# The square-law total-dose shift of a power-MOSFET threshold

## Premises and conventions

**Student:** The claim is that ionising dose shifts a MOS threshold by an amount proportional to the square of the oxide thickness. Twice the oxide collects twice the charge, so I can see one power of the thickness. Where does the second come from?

**Lecturer:** From the distance between that charge and the gate. We will derive the two powers separately.

Take a planar stack of metal, oxide and semiconductor in which every quantity depends on a single coordinate $x$. The metal surface is at $x=0$, the oxide fills $0<x<t_{\mathrm{ox}}$, and the semiconductor lies beyond. I call the metal the gate, whether it is the gate of a transistor or a field plate on the thick oxide of an edge termination.

The gate voltage $V$ is measured from a contact on the neutral semiconductor. The band bending $\psi_s$ is the potential of the semiconductor surface relative to its neutral interior, and $E$ is the field component along $+x$. Units are SI, $q>0$ is the elementary charge, and $\varepsilon_{\mathrm{ox}}$ is the absolute permittivity of the oxide. The dose $D$ is the energy absorbed per unit mass of oxide, in gray (1 Gy = 1 J/kg).

**Student:** And what are you assuming about the radiation and the charges it makes?

**Lecturer:** There are five premises.

1. **Stack.** The oxide is a uniform linear dielectric. The semiconductor is neutral and free of field at depth.
2. **Generation.** The dose is uniform and creates $gD$ escaped holes per unit oxide volume, together with as many electrons. "Escaped" means that the hole has survived initial recombination with its partner electron. The coefficient $g$ is constant during the exposure.
3. **Transport.** A positive gate bias keeps $E>0$ throughout the oxide during the exposure. Electrons drift to the gate and leave without being trapped or recombining. Holes drift to the semiconductor without loss on the way. Neither electrode injects carriers, and carriers in transit are left out of the space charge.
4. **Trapping.** A constant fraction $f$ of the holes reaching the interface is trapped in a sheet on its oxide side and stays there until the threshold is measured. The other holes enter the semiconductor and leave through its contact.
5. **Threshold.** The charge per unit area on the semiconductor side, $Q_s$, which includes any charge in interface states, is a function of $\psi_s$. The exposure changes neither this function nor the gate-minus-semiconductor work-function difference $q\phi_{ms}$. The threshold $V_{\mathrm{th}}$ is the gate voltage at which $\psi_s$ reaches a fixed value $\psi_{\mathrm{th}}$.

## What an oxide charge does to the threshold

**Student:** Why not divide the trapped charge by the oxide capacitance and be done?

**Lecturer:** Because that division presupposes a position for the charge, as Gauss's law will show. Let $\rho(x)$ be any distribution of fixed charge in the oxide. A sheet at the interface counts as lying just inside the oxide, so that it is wholly included in integrals up to $t_{\mathrm{ox}}$.

Draw a box of unit cross-section with one face at a point $x$ in the oxide and the other deep in the semiconductor. By premise 1 no flux passes through the deep face. The outward normal of the face at $x$ points along $-x$, so the outward displacement flux there is $-\varepsilon_{\mathrm{ox}}E(x)$. This equals the enclosed charge, which is $Q_s$ plus the oxide charge beyond $x$:

$$\varepsilon_{\mathrm{ox}}E(x)=-Q_s-\int_x^{t_{\mathrm{ox}}}\rho(x')\,dx' . \tag{1}$$

The potential drop across the oxide, from gate to semiconductor, is the integral of the field:

$$V_{\mathrm{ox}}=\int_0^{t_{\mathrm{ox}}}E\,dx=-\frac{Q_s t_{\mathrm{ox}}}{\varepsilon_{\mathrm{ox}}}-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^{t_{\mathrm{ox}}}dx\int_x^{t_{\mathrm{ox}}}\rho(x')\,dx' . \tag{2}$$

The double integral covers the triangle $0<x<x'<t_{\mathrm{ox}}$. Exchange the order of integration. At fixed $x'$ the variable $x$ runs from $0$ to $x'$, and the integrand does not depend on it, so the inner integral gives $x'\rho(x')$. The applied voltage is the sum $V=\phi_{ms}+\psi_s+V_{\mathrm{ox}}$, and therefore

$$V=\phi_{ms}+\psi_s-\frac{Q_s(\psi_s)\,t_{\mathrm{ox}}}{\varepsilon_{\mathrm{ox}}}-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^{t_{\mathrm{ox}}}x\,\rho(x)\,dx . \tag{3}$$

**Student:** That still contains $Q_s(\psi_s)$, a nonlinear function that depends on doping and band gap. How can the shift be independent of the semiconductor?

**Lecturer:** Write Eq. (3) at threshold twice, before and after the exposure. Both times $\psi_s=\psi_{\mathrm{th}}$, so by premise 5 the first three terms are the same and cancel in the difference. Any oxide charge present beforehand cancels too. With $\Delta\rho$ the charge density added by the exposure,

$$\Delta V_{\mathrm{th}}=-\frac{1}{\varepsilon_{\mathrm{ox}}}\int_0^{t_{\mathrm{ox}}}x\,\Delta\rho(x)\,dx=-\frac{\Delta Q_{\mathrm{ox}}\,\bar x}{\varepsilon_{\mathrm{ox}}} . \tag{4}$$

Here $\Delta Q_{\mathrm{ox}}=\int\Delta\rho\,dx$ is the added charge per unit area and $\bar x$ is its centroid, measured from the gate. Your division by the capacitance per unit area, $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}/t_{\mathrm{ox}}$, is the case $\bar x=t_{\mathrm{ox}}$.

We never used the value of $\psi_{\mathrm{th}}$. The same shift therefore applies at every band bending, and the whole curve of $\psi_s$ against $V$ moves rigidly along the voltage axis.

**Student:** The weighting looks backwards. Charge far from the gate changes the gate voltage most, and charge touching the gate does nothing?

**Lecturer:** We compare two states with the same $Q_s$. The stack as a whole is neutral, so the charge that balances a positive sheet $\Delta Q_{\mathrm{ox}}$ at $x_0$ must appear on the gate. By Eq. (1) the field changes by $-\Delta Q_{\mathrm{ox}}/\varepsilon_{\mathrm{ox}}$ between the gate and the sheet, and it is unchanged beyond the sheet. The voltage change is this field change times the length $x_0$ over which it acts.

That also fixes the sign. Trapped holes require a more negative gate to restore the same surface condition. A positive n-channel threshold falls, and a negative p-channel threshold becomes more negative.

**Student:** Premise 5 did a lot of work there. What if the exposure creates interface states?

**Lecturer:** If they hold an extra charge $\Delta Q_{\mathrm{it}}$ per unit area at threshold, Eq. (3) adds a separate term $-\Delta Q_{\mathrm{it}}/C_{\mathrm{ox}}$ to the shift. Equation (4) is the oxide-charge shift, and under premise 5 it is the whole shift.

## Counting the holes

**Student:** Now you need the trapped charge. Surely that takes a hole mobility and a dose rate.

**Lecturer:** Conservation of holes is enough. Let $p(x,\tau)$ be the density of mobile holes at time $\tau$, and let $j(x,\tau)$ be their particle flux along $+x$. Premises 2 and 3 provide a uniform source and no sink inside the oxide, so the continuity equation is

$$\frac{\partial p}{\partial\tau}+\frac{\partial j}{\partial x}=g\,\frac{dD}{d\tau} . \tag{5}$$

Integrate over time, from before the exposure until the last mobile hole has reached the interface. The first term gives zero, because $p$ vanishes at both ends of that interval. Define $\Phi(x)=\int j\,d\tau$, the number of holes per unit area that have crossed the plane $x$. Then $d\Phi/dx=gD$. The gate injects no holes and the field carries none towards it, so $\Phi(0)=0$. Hence

$$\Phi(x)=gDx,\qquad \Phi(t_{\mathrm{ox}})=gD\,t_{\mathrm{ox}} . \tag{6}$$

No relation between $j$ and $p$ was needed. The mobility and the dose rate determine how long we must wait before measuring, but they do not enter the count. By premise 4 the number of trapped holes per unit area is

$$N=f\,\Phi(t_{\mathrm{ox}})=g f D\,t_{\mathrm{ox}} . \tag{7}$$

These holes lie at the interface, so $\Delta Q_{\mathrm{ox}}=qN$ and $\bar x=t_{\mathrm{ox}}$. Substitution in Eq. (4) gives the result:

$$\boxed{\;\Delta V_{\mathrm{th}}=-\frac{q\,g f D\,t_{\mathrm{ox}}^{2}}{\varepsilon_{\mathrm{ox}}}\;} \tag{8}$$

One power of $t_{\mathrm{ox}}$ is the depth of oxide from which holes are collected. The other is the distance between the trapped holes and the balancing charge on the gate.

**Student:** So if I double the thickness and apply the same voltage, I get four times the shift?

**Lecturer:** You do if $g$ and $f$ are the same in both oxides. The premises make them constant during one exposure, but they allow them to depend on the field at which that exposure is made. Suppose that $gf\propto E^{s}$ for some exponent $s$. At fixed oxide voltage $E=V_{\mathrm{ox}}/t_{\mathrm{ox}}$, and Eq. (8) then scales as $t_{\mathrm{ox}}^{2-s}$. At fixed field it scales as $t_{\mathrm{ox}}^{2}$ for any $s$. The square law compares oxides at equal dose, equal permittivity and equal $gf$.

## The factor of one half

**Student:** I distrust a sheet of zero thickness. What happens if the traps occupy a layer?

**Lecturer:** Spread the same $N$ holes uniformly through a layer of thickness $\delta\le t_{\mathrm{ox}}$ that adjoins the interface. The density in the layer is $\Delta\rho=qN/\delta$, and Eq. (4) gives

$$\Delta V_{\mathrm{th}}^{(\delta)}=-\frac{qN}{\varepsilon_{\mathrm{ox}}\delta}\,\frac{t_{\mathrm{ox}}^2-(t_{\mathrm{ox}}-\delta)^2}{2}=-\frac{q\,g f D\,t_{\mathrm{ox}}^{2}}{\varepsilon_{\mathrm{ox}}}\left(1-\frac{\delta}{2t_{\mathrm{ox}}}\right). \tag{9}$$

The sheet result is the limit $\delta\to0$, and a layer of finite thickness reduces its magnitude by the fraction $\delta/(2t_{\mathrm{ox}})$.

**Student:** And if the trapped holes never travel at all? Then there is no collection across the oxide, and I would expect to lose one power of the thickness.

**Lecturer:** Replace the interface trapping by a different premise: a fraction $f$ of the escaped holes is trapped at the place of creation, and the rest leave the oxide. Now $\Delta\rho=qgfD$ everywhere, and

$$\Delta V_{\mathrm{th}}^{\mathrm{unif}}=-\frac{qgfD}{\varepsilon_{\mathrm{ox}}}\int_0^{t_{\mathrm{ox}}}x\,dx=-\frac{q\,g f D\,t_{\mathrm{ox}}^{2}}{2\varepsilon_{\mathrm{ox}}} . \tag{10}$$

Both powers survive. The trapped charge per unit area is still $qgfDt_{\mathrm{ox}}$, and its centroid, now at $t_{\mathrm{ox}}/2$, is still proportional to the thickness. The shift is half of Eq. (8), in agreement with Eq. (9) at $\delta=t_{\mathrm{ox}}$.

**Student:** Then immobilising the holes halves the damage.

**Lecturer:** It halves the shift at equal trapped fraction. If every escaped hole is frozen where it was created, Eq. (10) applies with $f=1$. Compared with an oxide that transports its holes and traps a fraction $f$ at the interface, the frozen case then has $1/(2f)$ times the shift. That is the larger shift whenever $f<1/2$.

## How far the premises carry

**Student:** You are piling up positive charge at the very place to which the holes must drift. Won't it repel the later ones and break premise 3?

**Lecturer:** During the exposure the gate voltage is held fixed, whereas in deriving Eq. (4) we held $\psi_s$ fixed. Take an oxide that is initially uncharged. With the trapped holes in a sheet at the interface, its interior contains no charge, so the field there is uniform:

$$E=\frac{V_{\mathrm{ox}}}{t_{\mathrm{ox}}}=\frac{V-\phi_{ms}-\psi_s}{t_{\mathrm{ox}}} . \tag{11}$$

At fixed $V$ the sheet affects this field through the change in $\psi_s$. Premise 3 holds as long as $\psi_s<V-\phi_{ms}$, which we will check in the example.

For uniform trapping, Gauss's law makes the field linear in $x$ with slope $\Delta\rho/\varepsilon_{\mathrm{ox}}$. Its mean must be $V_{\mathrm{ox}}/t_{\mathrm{ox}}$, so

$$E(x)=\frac{V_{\mathrm{ox}}}{t_{\mathrm{ox}}}+\frac{\Delta\rho}{\varepsilon_{\mathrm{ox}}}\left(x-\frac{t_{\mathrm{ox}}}{2}\right),\qquad E(0)=\frac{V_{\mathrm{ox}}-\left|\Delta V_{\mathrm{th}}^{\mathrm{unif}}\right|}{t_{\mathrm{ox}}} . \tag{12}$$

The field is weakest at the gate. It stays positive throughout the oxide while the magnitude of the shift is below the oxide voltage.

**Student:** Equation (8) also grows without limit as the dose rises. An interface with a finite number of traps cannot do that.

**Lecturer:** Then relax the constancy of $f$. Let there be $N_{\max}$ traps per unit area, each able to hold one hole, and let the capture probability be proportional to the fraction still empty. With $f$ now the initial probability and $\Phi$ the number of holes per unit area that have arrived,

$$\frac{dN}{d\Phi}=f\left(1-\frac{N}{N_{\max}}\right). \tag{13}$$

Separating the variables and starting from $N=0$ gives $-N_{\max}\ln(1-N/N_{\max})=f\Phi$. Insert $\Phi=gDt_{\mathrm{ox}}$ and define $y=gfDt_{\mathrm{ox}}/N_{\max}$. Then $N=N_{\max}(1-e^{-y})$, and Eq. (4) becomes

$$\Delta V_{\mathrm{th}}^{\mathrm{fill}}=-\frac{q\,g f D\,t_{\mathrm{ox}}^{2}}{\varepsilon_{\mathrm{ox}}}\;\frac{1-e^{-y}}{y} . \tag{14}$$

The last factor equals $\int_0^1e^{-yu}\,du$. Since $1-yu\le e^{-yu}\le1$, it lies between $1-y/2$ and $1$. Trap filling thus reduces the magnitude of Eq. (8) by a fraction of at most $y/2$, and the square law is the regime $y\ll1$.

For $y\gg1$ the shift tends to $-qN_{\max}t_{\mathrm{ox}}/\varepsilon_{\mathrm{ox}}$. It is then independent of dose and linear in thickness, because the trapped charge has stopped growing with the collection depth while its distance from the gate remains $t_{\mathrm{ox}}$.

## A field oxide over a SiC edge termination

**Student:** An edge termination is not a transistor channel. What threshold is there to shift?

**Lecturer:** A field plate, the field oxide and a p-type termination layer beneath them form the stack we have analysed. Its threshold is the plate voltage at which an electron inversion layer forms on the p-type surface.

Take an oxide one micrometre thick, $t_{\mathrm{ox}}$ = 1000 nm, at a temperature $T$ = 300 K. It receives $D$ = 100 Gy while the plate is held at $V$ = 50 V relative to the p-type layer. For the band gap of 4H-SiC we use the compiled value $E_g$ = 3.26 eV (Deguchi 2016), adopting it at this temperature. The following parameters are assumed, so the results belong to this model structure.

| Assumed parameter | Value |
|---|---|
| Oxide permittivity $\varepsilon_{\mathrm{ox}}/\varepsilon_0$ | 4 |
| Escaped-hole coefficient $g$ | 4 × 10¹⁴ cm⁻³ Gy⁻¹ |
| Trapped fraction $f$ | 0.1 |
| Trap density $N_{\max}$, for Eq. (14) | 10¹³ cm⁻² |
| Semiconductor permittivity $\varepsilon_s/\varepsilon_0$ | 10 |
| Acceptor density $N_A$ | 10¹⁷ cm⁻³ |
| Geometric mean $N_0$ of the effective densities of states of the two bands | 2 × 10¹⁹ cm⁻³ |
| Work-function difference $\phi_{ms}$ | −2 V |

We also assume fully ionised acceptors, Boltzmann statistics, no interface-state charge and no initial oxide charge. The p-type layer is taken to be thick enough to stay neutral below its surface depletion region.

**Student:** I need the initial threshold before I can judge whether the shift matters.

**Lecturer:** Define threshold as the point at which the surface electron density equals $N_A$. With the intrinsic density $n_i=N_0e^{-E_g/2k_BT}$, where $k_B$ is Boltzmann's constant, the surface electron density is $(n_i^2/N_A)e^{q\psi_s/k_BT}$. Setting it equal to $N_A$ gives

$$\psi_{\mathrm{th}}=\frac{2k_BT}{q}\ln\frac{N_A}{n_i}=\frac{E_g}{q}-\frac{2k_BT}{q}\ln\frac{N_0}{N_A} , \tag{15}$$

which is 2.99 V.

Up to threshold we use the depletion approximation. A depleted layer of width $W$ has $\psi_s=qN_AW^2/(2\varepsilon_s)$ and $Q_s=-qN_AW$, so $Q_s=-\sqrt{2q\varepsilon_sN_A\psi_s}$. The last term of Eq. (3) is now $\Delta V_{\mathrm{th}}$, and that equation reads

$$V=\phi_{ms}+\psi_s+\sqrt{V_d\,\psi_s}+\Delta V_{\mathrm{th}},\qquad V_d=\frac{2q\varepsilon_sN_At_{\mathrm{ox}}^2}{\varepsilon_{\mathrm{ox}}^2} . \tag{16}$$

Setting $\psi_s=\psi_{\mathrm{th}}$ and $\Delta V_{\mathrm{th}}=0$ gives an initial threshold $V_{\mathrm{th},0}$ = 83.2 V, with a depletion width of 182 nm.

Now apply the dose. By Eq. (6), 4.00 × 10¹² holes per cm² reach the interface, and by Eq. (7), 4.00 × 10¹¹ per cm² are trapped. Equation (8) gives

**$\Delta V_{\mathrm{th}}$ = −18.1 V,**

so the threshold falls to 65.1 V. The same number of holes trapped uniformly would give −9.05 V by Eq. (10). A gate oxide of assumed thickness 50 nm, with the same $g$, $f$, permittivity and dose, would shift by −0.0452 V. The field-oxide shift is 400 times as large, which is the square of the thickness ratio.

**Student:** You promised to check the field, and you still have to check the trap filling.

**Lecturer:** Equation (16) is a quadratic in $\sqrt{\psi_s}$. With $U=V-\phi_{ms}-\Delta V_{\mathrm{th}}$, its positive root gives

$$\psi_s=\frac{V_d}{4}\left(\sqrt{1+\frac{4U}{V_d}}-1\right)^2 . \tag{17}$$

This increases with $U$ and hence with dose. During the exposure $\psi_s$ rises from 1.14 V to 2.05 V. It stays below $\psi_{\mathrm{th}}$, within the range in which we adopted the depletion approximation. By Eq. (11) the oxide field falls from 5.09 × 10⁵ V/cm to 5.00 × 10⁵ V/cm, a decrease of 1.8 %. It remains positive, as premise 3 requires.

The filling parameter is $y$ = 0.040. Equation (14) gives −17.7 V, a reduction in magnitude of 1.97 %, within the bound $y/2$ = 2.00 %.

Trap filling, Eq. (14), turns the square law of Eq. (8) into a linear law as $y$ grows, which the plot shows by following both shifts against thickness at two doses, with $g$, $f$, $N_{\max}$ and $\varepsilon_{\mathrm{ox}}$ held at the tabulated values. At 100 Gy the two curves almost coincide, with slope 2 on the logarithmic axes. At 10000 Gy, $y$ reaches 1 at $t_{\mathrm{ox}}$ = 250 nm, and in thicker oxides the shift with trap filling approaches the line $qN_{\max}t_{\mathrm{ox}}/\varepsilon_{\mathrm{ox}}$ of slope 1, on which every trap is full.

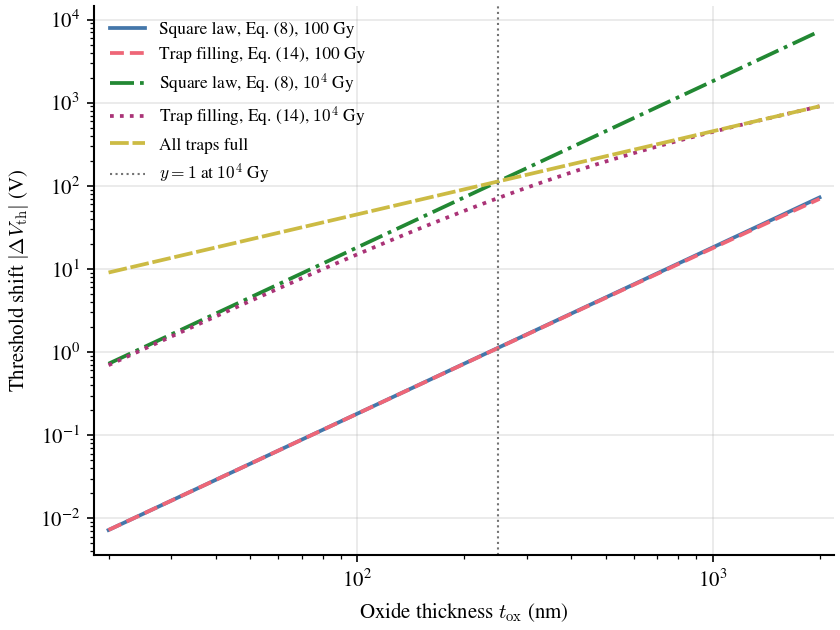

**Student:** So the surface has not inverted at this dose. How much more would it take?

**Lecturer:** Inversion begins when the threshold has fallen to the plate voltage. Set $V_{\mathrm{th},0}+\Delta V_{\mathrm{th}}=V$ in Eq. (8) and solve for the dose:

$$D^{*}=\frac{\varepsilon_{\mathrm{ox}}\,(V_{\mathrm{th},0}-V)}{q\,g f\,t_{\mathrm{ox}}^{2}} . \tag{18}$$

This gives $D^{*}$ = 183 Gy, at which $N^{*}=gfD^{*}t_{\mathrm{ox}}$ = 7.33 × 10¹¹ holes per cm² are trapped. The oxide field is then 4.90 × 10⁵ V/cm, so premise 3 holds all the way to that point.

With trap filling the same $N^{*}$ is needed, and the integral of Eq. (13) gives the dose as $-[N_{\max}/(gft_{\mathrm{ox}})]\ln(1-N^{*}/N_{\max})$. The surface of the model termination therefore inverts under the biased plate at 183 Gy with a constant trapped fraction, and at 190 Gy with the finite trap density.